\section*{Thermal boundary layer above a heated wafer: limits and scaling}

\subsection*{1. Model and conventions}

Immersion fluid fills a gap $0<z<h$ between wafer ($z=0$) and last lens surface ($z=h$). Fluid enters at a uniform reference temperature. The wafer surface is held $\theta$ above it for contact time $t$. Premises:
\begin{itemize}
\item The thermal diffusivity $\kappa$ and the gap $h$ are constant.
\item Conduction along the flow is dropped.
\item Plug flow: the fluid column moves as a whole, so every height has the same contact time. Section 5 relaxes this.
\item The lens surface stays at the reference temperature. Section 4 replaces this by an insulating lens.
\item The index change is $\delta n=n'\,\Delta T$ with $n'=dn/dT$. Section 6 adds a quadratic term.
\end{itemize}
The path error is for one pass at normal incidence, relative to fluid at the reference temperature, and positive when the optical path is longer:
\begin{equation}
W=\int_0^h \delta n\,dz .
\end{equation}

\subsection*{2. Dimensional analysis}

The quantities $W,n',\theta,\kappa,t,h$ involve length, time and temperature, which leaves three groups: $W/h$, $n'\theta$ and the Fourier number
\begin{equation}
\mathrm{Fo}=\frac{\kappa t}{h^2}.
\end{equation}
The heat equation is linear in $\theta$ and $\delta n$ is linear in $\Delta T$, so
\begin{equation}
W=n'\theta\,h\,f(\mathrm{Fo}).
\label{eq:scaling}
\end{equation}
If $W$ is to be independent of $h$, then $f\propto\mathrm{Fo}^{1/2}$ and $W=C\,n'\theta\sqrt{\kappa t}$. Dimensions fix the power; the heat equation fixes $C$.

\subsection*{3. Short contact or wide gap: $\mathrm{Fo}\to0$}

Put $s=\sqrt{\kappa t}$. For $s\ll h$ the fluid acts as a half-space, with
\begin{equation}
\Delta T=\theta\,\mathrm{erfc}\!\left(\frac{z}{2s}\right),\qquad
\int_0^\infty \mathrm{erfc}(x)\,dx=\frac1{\sqrt\pi}.
\end{equation}
Substituting $z=2sx$ gives $C=2/\sqrt\pi$:
\begin{equation}
\boxed{W_0=2\,n'\theta\sqrt{\frac{\kappa t}{\pi}}}
\label{eq:main}
\end{equation}
Small relative changes obey
\begin{equation}
\frac{dW_0}{W_0}=\frac{dn'}{n'}+\frac{d\theta}{\theta}+\frac12\frac{d\kappa}{\kappa}+\frac12\frac{dt}{t}.
\end{equation}

\textbf{Correction from the lens.} Reflections that keep both surfaces at their set temperatures give
\begin{equation}
\frac{\Delta T}{\theta}=\sum_{k=0}^{\infty}\left[\mathrm{erfc}\frac{2kh+z}{2s}-\mathrm{erfc}\frac{2(k+1)h-z}{2s}\right].
\end{equation}
Define $\mathrm{ierfc}(x)=\int_x^\infty\mathrm{erfc}(u)\,du=e^{-x^2}/\sqrt\pi-x\,\mathrm{erfc}(x)$. Integration over the gap gives
\begin{equation}
f=2\sqrt{\frac{\mathrm{Fo}}{\pi}}+4\sqrt{\mathrm{Fo}}\sum_{m=1}^{\infty}(-1)^m\,\mathrm{ierfc}\!\left(\frac{m}{2\sqrt{\mathrm{Fo}}}\right).
\label{eq:images}
\end{equation}
For large $x$, write
\begin{equation}
\mathrm{ierfc}(x)=\frac{2e^{-x^2}}{\sqrt\pi}\int_0^\infty w\,e^{-2xw-w^2}dw
\sim\frac{e^{-x^2}}{2\sqrt\pi\,x^2}.
\end{equation}
The $m=1$ term then yields
\begin{equation}
\frac{W}{W_0}\simeq 1-4\,\mathrm{Fo}\,e^{-1/(4\mathrm{Fo})}.
\label{eq:lens}
\end{equation}
In plug flow the gap enters through an exponentially small term.

\subsection*{4. Long contact or narrow gap: $\mathrm{Fo}\to\infty$}

With $y=z/h$, subtract the steady profile $1-y$ and expand the remainder in sines:
\begin{equation}
\frac{\Delta T}{\theta}=1-y-\sum_{m=1}^{\infty}\frac{2}{m\pi}\sin(m\pi y)\,e^{-m^2\pi^2\mathrm{Fo}} .
\end{equation}
Even $m$ integrate to zero, so
\begin{equation}
f=\frac12-\sum_{m\ \mathrm{odd}}\frac{4}{m^2\pi^2}e^{-m^2\pi^2\mathrm{Fo}}
\simeq\frac12-\frac{4}{\pi^2}e^{-\pi^2\mathrm{Fo}} .
\label{eq:modes}
\end{equation}
The limit is $W_\infty=n'\theta h/2$: proportional to the gap, independent of $\kappa$ and $t$. Equations \eqref{eq:images} and \eqref{eq:modes} are two forms of the same function.

\textbf{Crossover.} Define it as the intersection of the two leading laws, $2\sqrt{\mathrm{Fo}/\pi}=1/2$:
\begin{equation}
\mathrm{Fo}_c=\frac{\pi}{16},\qquad
t_c=\frac{\pi h^2}{16\kappa},\qquad
h_c=4\sqrt{\frac{\kappa t}{\pi}},\qquad
\kappa_c=\frac{\pi h^2}{16t}.
\end{equation}
There $f=0.442$, against $1/2$ from either leading law.

The full plug-flow result for $f(\mathrm{Fo})$ is compared with its two leading laws, $2\sqrt{\mathrm{Fo}/\pi}$ and $1/2$, for a lens at the reference temperature. It follows the square-root law at small $\mathrm{Fo}$, passes below the intersection of the two laws at $\mathrm{Fo}_c$, and levels off at $1/2$.

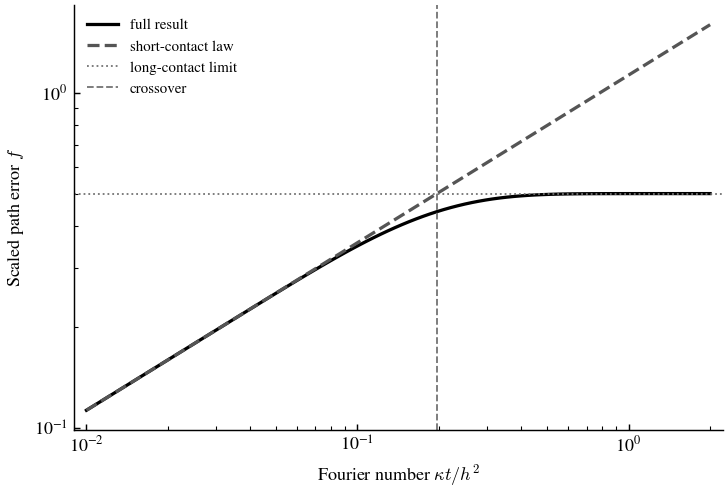

\textbf{Insulating lens.} Reflect the gap about $z=h$. The result is a gap $2h$ with both walls heated, symmetric about its middle, where the heat flux vanishes. It is the sum of two mirror-image solutions, each with one heated wall. Half the integral of the sum equals the full integral of one of them, so
\begin{equation}
f_{\mathrm{ins}}(\mathrm{Fo})=2f(\mathrm{Fo}/4).
\end{equation}
Consequences:
\begin{itemize}
\item Short contact: $W_0$ is unchanged, and the relative correction becomes $-\mathrm{Fo}\,e^{-1/\mathrm{Fo}}$.
\item Long contact: $f_{\mathrm{ins}}\simeq1-(8/\pi^2)e^{-\pi^2\mathrm{Fo}/4}$, so the limit doubles to $n'\theta h$.
\item Crossover: $\mathrm{Fo}_c=\pi/4$, four times later.
\end{itemize}

\subsection*{5. Shear: the leading gap correction in Couette flow}

Let the wafer move at speed $V$ below a fixed lens, without a pressure gradient. The fluid speed is $V(1-z/h)$. At distance $x$ from the inlet, define $t=x/V$. The steady heat equation becomes
\begin{equation}
\left(1-\frac zh\right)\frac{\partial \Delta T}{\partial t}=\kappa\frac{\partial^2\Delta T}{\partial z^2}.
\label{eq:shear}
\end{equation}
Expand for $s/h\to0$ at fixed $\eta=z/(2s)$:
\begin{equation}
\Delta T=\theta\left[\mathrm{erfc}(\eta)+\frac sh\,g(\eta)+\dots\right].
\end{equation}
First order in $s/h$ gives
\begin{equation}
g''+2\eta g'-2g=-\frac{8}{\sqrt\pi}\eta^2e^{-\eta^2},\qquad g(0)=g(\infty)=0,
\end{equation}
with solution
\begin{equation}
g=\frac{\eta^2e^{-\eta^2}}{\sqrt\pi}+\frac{\eta}{2}\,\mathrm{erfc}(\eta),\qquad
\int_0^\infty g\,d\eta=\frac14+\frac18=\frac38 .
\end{equation}
Since $dz=2s\,d\eta$,
\begin{equation}
W\simeq W_0+\frac{3\,n'\theta\,\kappa t}{4h}
=W_0\left(1+\frac{3\sqrt\pi}{8}\sqrt{\mathrm{Fo}}\right).
\label{eq:shearW}
\end{equation}
The magnitude grows: fluid above the wafer moves more slowly than the wafer and has had longer to warm. The correction is a power of $\mathrm{Fo}$, so as $\mathrm{Fo}\to0$ it exceeds the exponential lens term in \eqref{eq:lens}. Gap independence therefore holds at leading order, with a relative correction of order $s/h$ once shear is admitted.

For a relative shear correction $\varepsilon$, the first-order formula gives the contact time
\begin{equation}
t_\varepsilon=\frac{h^2}{\kappa}\left(\frac{8\varepsilon}{3\sqrt\pi}\right)^2 .
\end{equation}
At long contact the left side of \eqref{eq:shear} vanishes and the profile is again linear for a lens at the reference temperature. Both leading laws, and hence $\mathrm{Fo}_c=\pi/16$, are the same as in plug flow.

\subsection*{6. Small and large heating}

Take the index model $\delta n=n'\Delta T+\tfrac12n''\Delta T^2$ in plug flow at $\mathrm{Fo}\to0$. With
\begin{equation}
\int_0^\infty\mathrm{erfc}^2(x)\,dx=\frac{2-\sqrt2}{\sqrt\pi},
\end{equation}
the path error is
\begin{equation}
W=W_0\left[1+\frac{2-\sqrt2}{2}\,\frac{n''\theta}{n'}\right],\qquad
\theta_c=\frac{2}{2-\sqrt2}\left|\frac{n'}{n''}\right| .
\end{equation}
For $\theta\ll\theta_c$, $W\propto\theta$. For $\theta\gg\theta_c$ this polynomial model gives $W\propto\theta^2$. If $n'$ and $n''$ have opposite signs, the two terms cancel at $\theta=\theta_c$. Read as a condition on $n'$ at fixed $\theta$, the linear term leads when $|n'|\gg(2-\sqrt2)|n''|\theta/2$; as $n'\to0$ the quadratic term remains.

\subsection*{7. Summary of regimes}

Lens at the reference temperature, linear index law:
\begin{center}
\begin{tabular}{llll}
Parameter & Small & Large & Crossover\\ \hline
$t$ & $W\propto t^{1/2}$ & independent of $t$ & $\pi h^2/(16\kappa)$\\
$\kappa$ & $W\propto\kappa^{1/2}$ & independent of $\kappa$ & $\pi h^2/(16t)$\\
$h$ & $W\propto h$ & independent of $h$ & $4\sqrt{\kappa t/\pi}$
\end{tabular}
\end{center}

\subsection*{8. Numbers for a decalin-type model fluid}

Given: $\theta=0.02$ K, $t=10$ ms, vacuum wavelength $\lambda=193$ nm. Assumed model parameters: $\kappa=0.07$ mm$^2$/s, $n'=-0.0005$ K$^{-1}$, $n''=0.000001$ K$^{-2}$, $h=1$ mm. The results belong to this model.

\begin{itemize}
\item Diffusion length: $s=26.5$ $\mu$m, so $s/h=0.0265$. This is the short-contact regime.
\item Path error from \eqref{eq:main}: $W_0=-0.299$ nm. The sign follows from $n'<0$.
\item Phase error: $2\pi W_0/\lambda=-9.72$ mrad.
\item Shear correction from \eqref{eq:shearW}: $-5.25$ pm, or $1.76$\% of $W_0$. The sum is $-0.304$ nm.
\item Lens correction in plug flow: the decimal logarithm of its relative magnitude, from \eqref{eq:lens}, is $-158$.
\item Crossovers: $t_c=2.80$ s, $h_c=59.7$ $\mu$m, $\kappa_c=19.6$ mm$^2$/s. With an insulating lens, the time crossover is $11.2$ s.
\item A shear correction of 5\% is reached at $t_\varepsilon=80.8$ ms.
\item Quadratic index term: $-11.7$ parts per million of $W_0$. The formal scale of the polynomial is $\theta_c=1710$ K.
\end{itemize}

Varying the contact time alone, in plug flow with the lens at the reference temperature:
\begin{center}
\begin{tabular}{rrrr}
$t$ (ms) & $\sqrt{\mathrm{Fo}}$ & $W_0$ (nm) & $W$ from \eqref{eq:modes} (nm)\\ \hline
10 & 0.0265 & −0.299 & −0.299\\
100 & 0.0837 & −0.944 & −0.944\\
1000 & 0.265 & −2.99 & −2.97\\
10000 & 0.837 & −9.44 & −5.00
\end{tabular}
\end{center}
The long-contact limit is $W_\infty=-5$ nm. The last row lies beyond $t_c$: the square-root law continues to grow in magnitude, while the finite-gap result approaches $W_\infty$.